# Plan: measure the transformation at the edge and the centre of a line separately

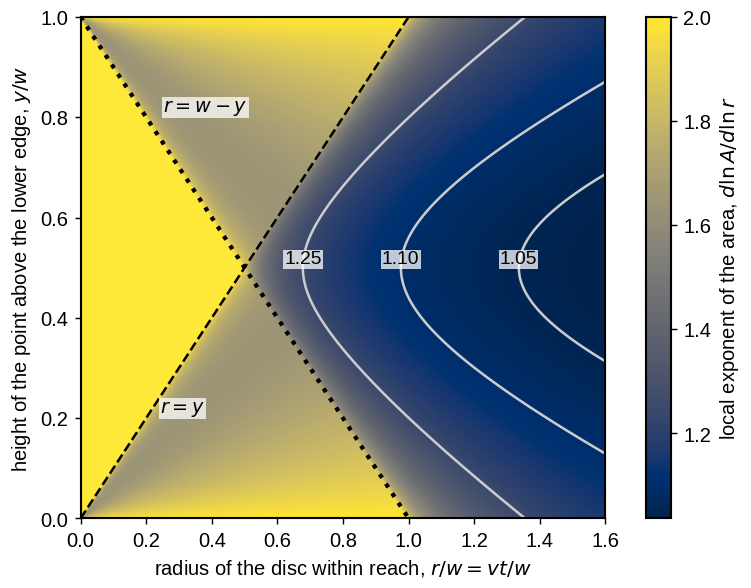

**Question.** When a titanium disilicide line changes from its C49 phase to C54, do the line edges supply extra nuclei? A transformed fraction averaged over the width hides the answer. Two rows of points, one along an edge and one along the centre, can reveal it.

**What the map predicts.** In the model, C54 nuclei are all present at the start, scattered at random with density $N$ per area. They grow at constant speed $v$ in a film thin enough to count as flat. A point is still C49 at time $t$ if no nucleus lies in the area $A$ within reach: the part of a disc of radius $r=vt$ that fits inside the line of width $w$. This has probability $e^{-NA}$. For points at one height, with transformed fraction $X$, therefore,

$$K=-\ln(1-X)=NA.$$

On a log–log plot of $K$ against time, $N$ only shifts the curve. The slope is the colour in the figure.

Follow the bottom border from the left. An edge point has only half a disc, but half a disc also grows as $r^2$, so the border stays yellow until the dotted line arrives. Stop there and go straight up to mid-height. The contour beside you gives the slope at the centre at the same moment.

**Samples.** Use lines with $w=2000$ nm. For planning, take $N=10^{-7}$ nm$^{-2}$ and $v=100$ nm/s. These are round values, so first count grains and follow their growth in an unpatterned film, then rescale the times.

Anneal separate sets of lines for 5, 10 and 20 s, then map the phases. The 10 s anneal puts $r$ where the two black lines cross; the 20 s anneal puts it at your stopping point. By then the model has 47% of edge points and 53% of centre points transformed. The fractions are close, while the slopes are far apart.

**Sampling.** At each time, record one edge point and one centre point at 2500 positions, spaced 4 µm apart. That is $2r$ at the longest time, so neighbouring positions do not share nuclei within reach. The total is 10 mm of line per anneal. Counting statistics then give each slope between successive times to about 0.1–0.2.

Keep the edge points within 50 nm of the border. The figure shows why: a little above the bottom border, the colour turns from yellow to grey and then drifts back towards yellow. Such a point has a half disc plus a thin slice on the side of the near edge. The slice soon grows only as $r$, so it lowers the slope at first and then loses weight against the half disc. Within 50 nm, this changes the planned slopes by less than 0.1.

**Predicted slopes between anneals**

| Row | 5 to 10 s | 10 to 20 s |
|---|---:|---:|
| edge | 2 | 2 |
| centre | 2 | 1.28 |

The last entry is an average over the interval, so it lies above the value you read at its end.

**How to decide**

- **All four slopes agree.** No extra edge nucleation is needed at this precision.
- **The edge slopes fall below 2, while the early centre slope stays at 2.** This points to extra nuclei on the edges. With $\mu$ of them per unit length, an edge point gains a term $2\mu r$ in $K$, which pulls its slope towards 1. The centre is a control because no edge nucleus can reach it before $r=w/2$. Slower growth beside the edge as the grains age could also lower the edge slopes, so check the 5 s maps for an excess of small grains on the border.
- **Both early slopes rise above 2.** The cause is probably common to the whole line: nuclei that become active late, or a speed that is still increasing as the sample warms. Slopes alone do not separate these. Repeat with a recorded temperature trace and count the grains at each time.

**First step.** Run the 10 and 20 s anneals. In the model, $K$ at the edge should quadruple between them, while $K$ at the centre should grow by a factor of only 2.4. Then add the 5 s set, whatever the result. If the edge falls short of fourfold, the early centre slope is the control that helps to identify the cause. If the contrast appears as predicted, the early edge slope is the stricter test, because a term in $r$ weighs most against one in $r^2$ when $r$ is small.